Dear colleague,

When trimethylaluminium (TMA) converts your ZnO film completely to alumina, the film loses 58.2 % of its mass, whereas the same kind of conversion adds 13.1 % to the mass of an SiO₂ layer. I derive the first number from a cell of three oxygen sites and follow that cell through the exposure in closed form. I then compare it with the general formula, which gives the second number and the rule for the sign.

## Premises

I count a mass change as after minus before, so a gain is positive. The symbol $\sigma$ is the mass per unit area of a flat, uniform film. I write $m$ for the mass of an atom or of a methyl group (Me), and $M$ for that of a molecule or formula unit. The results are conditional on four chemical premises.

1. The starting oxide is stoichiometric and free of hydroxyl groups and water. The one gas that reacts with it is TMA, Al(CH₃)₃.
2. All oxygen stays in the solid.
3. Methyl groups move intact, and the displaced element leaves as its fully methylated compound: dimethylzinc, Zn(CH₃)₂ (DMZ), for zinc, and Si(CH₃)₄ for silicon.
4. Fully converted material is Al₂O₃ and holds no methyl groups. I relax this premise further down.

The given atomic masses, in amu, are 1.008 for H, 12.011 for C, 15.999 for O, 26.982 for Al, 28.085 for Si and 65.38 for Zn. They make $M_\mathrm{TMA}$ = 72.09 amu and $M_\mathrm{DMZ}$ = 95.45 amu.

## The smallest cell

Let $\nu_1$ units of ZnO and $\nu_2$ molecules of TMA give $\nu_3$ units of Al₂O₃ and $\nu_4$ molecules of DMZ. Conservation of zinc, oxygen and aluminium requires

$$\nu_4=\nu_1,\qquad \nu_1=3\nu_3,\qquad \nu_2=2\nu_3 .$$

The methyl balance, $3\nu_2=2\nu_4$, then holds by itself, since both sides equal $6\nu_3$. Every solution is therefore a multiple of the one with $\nu_3=1$:

$$3\,\mathrm{ZnO}+2\,\mathrm{Al(CH_3)_3}\;\longrightarrow\;\mathrm{Al_2O_3}+3\,\mathrm{Zn(CH_3)_2}. \tag{1}$$

The smallest piece of film that converts in whole atoms thus has three oxygen sites. I take it as the model cell. The three oxygen atoms stay, and the three zinc atoms around them are replaced by two aluminium atoms. The cell starts at $3M_\mathrm{ZnO}$ = 244.14 amu and ends at $M_\mathrm{Al_2O_3}$ = 101.96 amu. The oxygen cancels in the difference, so the mass step of the cell is $-D$, with

$$D=3m_\mathrm{Zn}-2m_\mathrm{Al}. \tag{2}$$

This gives $D$ = 142.18 amu. Counting on the gas side yields the same loss: two TMA molecules bring in 144.17 amu and three DMZ molecules carry off 286.35 amu, with the six methyl groups appearing in both sums. Relative to the starting mass of the cell, the step is $f_\mathrm{ZnO}=-D/(3M_\mathrm{ZnO})$ = −0.582.

## The cell during the exposure

The initial and final states fix the step. To let the cell hold reactant before it releases product, I put one intermediate state between them.

| State | Content of the cell | Mass relative to state 0 |
|---|---|---|
| 0 | Zn₃O₃ | $0$ |
| 1 | Zn₃O₃ with one TMA bound | $+M_\mathrm{TMA}$ |
| 2 | Al₂O₃ | $-D$ |

In the transition from 0 to 1 the cell binds one TMA molecule. In the transition from 1 to 2 it takes up a second one and releases three DMZ molecules. I assume that the cells are independent, that each receives the same constant supply of TMA whatever its depth, and that both transitions are irreversible and have the same rate $k$. With the time $t$ counted from the start of the exposure and $\tau=kt$, the probabilities of the three states obey

$$\frac{dP_0}{d\tau}=-P_0,\qquad \frac{dP_1}{d\tau}=P_0-P_1,\qquad \frac{dP_2}{d\tau}=P_1 .$$

Starting from $P_0=1$ and integrating the equations in turn, I find

$$P_0=e^{-\tau},\qquad P_1=\tau e^{-\tau},\qquad P_2=1-(1+\tau)e^{-\tau}.$$

The mean mass change of a cell is

$$\delta(\tau)=M_\mathrm{TMA}P_1-DP_2=\left[D+(M_\mathrm{TMA}+D)\tau\right]e^{-\tau}-D, \tag{3}$$

and its slope is

$$\frac{d\delta}{d\tau}=\left[M_\mathrm{TMA}-(M_\mathrm{TMA}+D)\tau\right]e^{-\tau}.$$

The slope is positive at first and changes sign once, so the mass passes through a maximum at

$$\tau_\mathrm{m}=\frac{M_\mathrm{TMA}}{M_\mathrm{TMA}+D},\qquad \delta(\tau_\mathrm{m})=(M_\mathrm{TMA}+D)\,e^{-\tau_\mathrm{m}}-D. \tag{4}$$

The numbers are $\tau_\mathrm{m}$ = 0.336 and $\delta(\tau_\mathrm{m})$ = 10.9 amu. After the maximum the mass falls monotonically towards $-D$. It crosses its starting value once, at the positive root of $e^{\tau}=1+(1+M_\mathrm{TMA}/D)\,\tau$, which is $\tau_0$ = 0.771.

In this model, then, an exposure shorter than $\tau_0/k$ shows you a gain although the completed conversion is a loss. The end value does not depend on my choice of equal rates: any two positive rates drain states 0 and 1 into state 2, and $\delta$ tends to $-D$.

## Your film in numbers

I give the film the density of bulk wurtzite ZnO. The compiled room-temperature lattice constants are $a$ = 3.25 Å and $c$ = 5.207 Å (listed in arXiv:1206.3780). The hexagonal unit cell of the wurtzite structure has the volume $\sqrt3\,a^2c/2$ and contains two formula units. The number density of formula units and the mass density are therefore

$$n=\frac{4}{\sqrt3\,a^2c},\qquad \rho=nM_\mathrm{ZnO},$$

or $n$ = 42.0 nm⁻³ and $\rho$ = 5.67 g/cm³.

A film of thickness $h_0$ contains $N=nh_0/3$ three-site cells per unit area, and its areal mass changes by $\Delta\sigma=N\delta(\tau)$. At complete conversion,

$$\Delta\sigma=-ND=\frac{nh_0}{3}\left(M_\mathrm{Al_2O_3}-3M_\mathrm{ZnO}\right)=\rho h_0\left[\frac{M_\mathrm{Al_2O_3}}{3M_\mathrm{ZnO}}-1\right]. \tag{5}$$

Take $h_0$ = 5 nm. Then $N$ = 70.0 nm⁻², and the film starts at 2837 ng/cm² and ends at 1185 ng/cm². The step is -1652 ng/cm², a loss of 330 ng/cm² for each nanometre of ZnO consumed.

With an assumed rate $k$ = 0.1 s⁻¹, the model film reaches its greatest gain, 126 ng/cm², after 3.36 s and returns to its starting mass after 7.71 s. These three numbers belong to the assumed kinetics. The step in equation (5) contains no rate.

## The general statement

Consider any conversion in which $n_\mathrm{old}$ formula units of a solid give $n_\mathrm{new}$ formula units of a new solid, with all other products leaving as gases. Let $\rho$ be the density of the **old** solid and $h$ the depth of the **old** solid that is consumed. Then $\rho h/M_\mathrm{old}$ formula units disappear per unit area, and each is replaced by the mass $(n_\mathrm{new}/n_\mathrm{old})M_\mathrm{new}$. Subtracting the mass $\rho h$ that was there before gives

$$\Delta\sigma=f\rho h,\qquad f=\frac{n_\mathrm{new}M_\mathrm{new}}{n_\mathrm{old}M_\mathrm{old}}-1. \tag{6}$$

The cell result (5) is equation (6) with $n_\mathrm{old}=3$, $n_\mathrm{new}=1$ and $h=h_0$. The two agree because mass is additive and each cell carries out one complete reaction (1). Enlarging the cell multiplies its starting mass and its step by the same factor and leaves $f$ unchanged.

To obtain a rule for the sign, take the oxide of an element X of valence $z$. Under premises 1 to 4 the balanced reaction is

$$6\,\mathrm{XO}_{z/2}+2z\,\mathrm{Al(CH_3)_3}\;\longrightarrow\;z\,\mathrm{Al_2O_3}+6\,\mathrm{X(CH_3)}_z .$$

Inserting $n_\mathrm{old}=6$, $n_\mathrm{new}=z$ and $M_\mathrm{old}=m_\mathrm{X}+zm_\mathrm{O}/2$ into equation (6) gives

$$f=\frac{2z\,m_\mathrm{Al}-6m_\mathrm{X}}{6m_\mathrm{X}+3z\,m_\mathrm{O}}=\frac{m_\mathrm{Al}/3-m_\mathrm{X}/z}{m_\mathrm{X}/z+m_\mathrm{O}/2}. \tag{7}$$

The denominator is positive, so the sign is set by the **mass per unit of valence**. The solid gains mass if $m_\mathrm{X}/z$ lies below $m_\mathrm{Al}/3$ = 8.99 amu and loses mass if it lies above. Silicon and zinc fall on opposite sides of this threshold.

| Oxide | $z$ | $m_\mathrm{X}/z$ (amu) | $n_\mathrm{old}:n_\mathrm{new}$ | $f$ (%) |
|---|---|---|---|---|
| SiO₂ | 4 | 7.02 | 3 : 2 | +13.1 |
| ZnO | 2 | 32.7 | 3 : 1 | -58.2 |

For silica the reaction in lowest whole numbers is

$$3\,\mathrm{SiO_2}+4\,\mathrm{Al(CH_3)_3}\;\longrightarrow\;2\,\mathrm{Al_2O_3}+3\,\mathrm{Si(CH_3)_4},$$

so its smallest cell has six oxygen sites. That cell gains $4m_\mathrm{Al}-3m_\mathrm{Si}$ = 23.67 amu on a starting mass of 180.25 amu. An aluminium atom is lighter than a silicon atom, yet the solid gains, because four aluminium atoms replace three silicon atoms.

## Methyl groups that stay behind

Equation (6) gives a loss for ZnO at every depth, so the early gain of the cell model needs a further term. To find it, drop premise 4. Per unit area, let $N_\mathrm{X}$ atoms of X have left, and let $N_\mathrm{Al}$ aluminium atoms and $s$ methyl groups have been added to the solid. Each aluminium atom arrived with three methyl groups and each X atom left with $z$, so

$$3N_\mathrm{Al}=zN_\mathrm{X}+s .$$

Eliminating $N_\mathrm{Al}$ from $\Delta\sigma=N_\mathrm{Al}m_\mathrm{Al}+s\,m_\mathrm{Me}-N_\mathrm{X}m_\mathrm{X}$ gives

$$\Delta\sigma=N_\mathrm{X}\left(\frac{z\,m_\mathrm{Al}}{3}-m_\mathrm{X}\right)+s\left(\frac{m_\mathrm{Al}}{3}+m_\mathrm{Me}\right).$$

By equation (7) the first bracket equals $fM_\mathrm{old}$, and the second is one third of the mass of TMA. I now define $h=N_\mathrm{X}M_\mathrm{old}/\rho$. This is the equivalent depth consumed, and it requires no sharp front. The result is

$$\Delta\sigma=f\rho h+\tfrac13\,s\,M_\mathrm{TMA}. \tag{8}$$

In the cell model, each cell in state 2 has lost three zinc atoms and each cell in state 1 holds three methyl groups. Hence $h=h_0P_2$ and $s=3NP_1$, and equation (8) becomes $N(M_\mathrm{TMA}P_1-DP_2)$, which is $N\delta$ from equation (3) at every time. The table sets the two terms of the general formula beside the cell result for the model film. Its last three columns are in ng/cm².

| $t$ (s) | $h$ (nm) | $f\rho h$ | $sM_\mathrm{TMA}/3$ | $N\delta$ |
|---|---|---|---|---|
| 2 | 0.0876 | -29.0 | 137.2 | 108.2 |
| 10 | 1.32 | -436.6 | 308.2 | -128.4 |
| 30 | 4.00 | -1323.2 | 125.1 | -1198.1 |
| 100 | 5.00 | -1651.4 | 0.4 | -1651.0 |

If you turned the reading at 10 s into a depth with equation (6) alone, you would obtain 0.389 nm in place of the model's 1.32 nm.

Compared with the conversion term $f\rho h$ alone, which is a loss from the start, the full mass change $N\delta$ lies higher by the methyl term, as the plot shows for $h_0$ = 5 nm and the assumed $k$ = 0.1 s⁻¹. The retained methyl groups outweigh the conversion until $\tau_0/k$ = 7.71 s, so the film first reads as a gain. At long exposures their term dies away, and $N\delta$ and $f\rho h$ approach the same step of -1652 ng/cm².

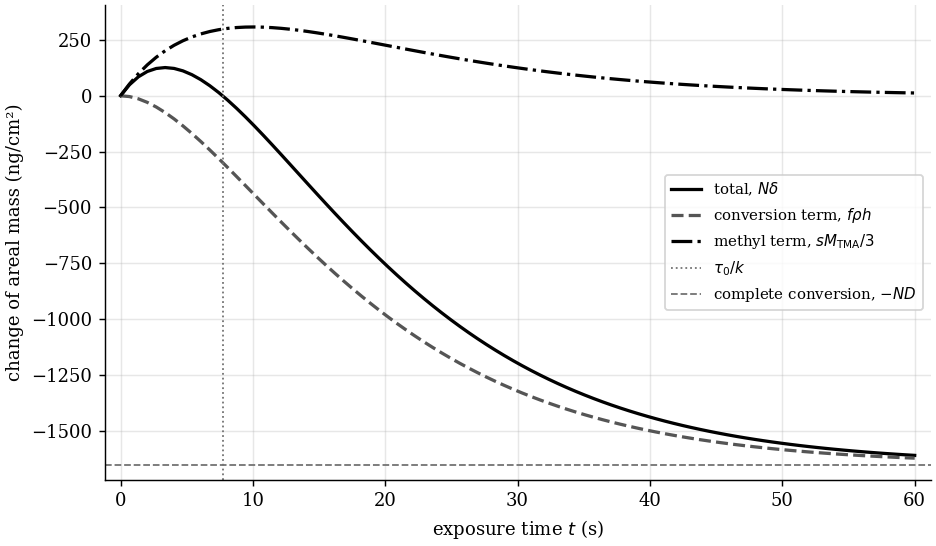

Equation (8) also covers a finished film whose surface stays methylated. An assumed coverage $s$ = 5 nm⁻² adds 20.0 ng/cm², which offsets 1.2 % of the step of your film. For $f<0$ the two terms cancel at the depth

$$h^*=\frac{s\,M_\mathrm{TMA}}{3|f|\rho},$$

which is 0.0604 nm for ZnO with this model coverage. A shallower conversion reads as a gain and a deeper one as a loss. For SiO₂ both terms are positive, so retained methyl groups cannot reverse the sign.

## Reading your measurement

Convert two ZnO films of different thickness completely. If they end with the same methyl coverage, the second term of equation (8) cancels in the difference of their steps. Dividing that difference by the difference of their initial areal masses gives $f$ = −0.582, with no need to know the density or the rate.

If you measure the thickness $h'$ of the alumina, convert it to $h$ before using equation (6). A methyl-free product of density $\rho'$ has the areal mass $\rho'h'=(1+f)\rho h$. For an assumed $\rho'$ = 3 g/cm³ the model film ends at $h'$ = 3.95 nm, and putting $h'$ in the place of $h$ would understate the loss by 21 %. The mass step itself does not depend on $\rho'$.

Finally, let a second half-cycle remove all of that alumina and nothing else. It changes the areal mass by $-(1+f)\rho h$, so the whole etch cycle gives

$$f\rho h-(1+f)\rho h=-\rho h$$

for either sign of $f$. On ZnO the conversion accounts for 58.2 % of the mass etched per cycle and the removal for the remaining 41.8 %. On SiO₂ the removal takes away 113.1 % of the net etched mass, because it must also undo the gain of the conversion step.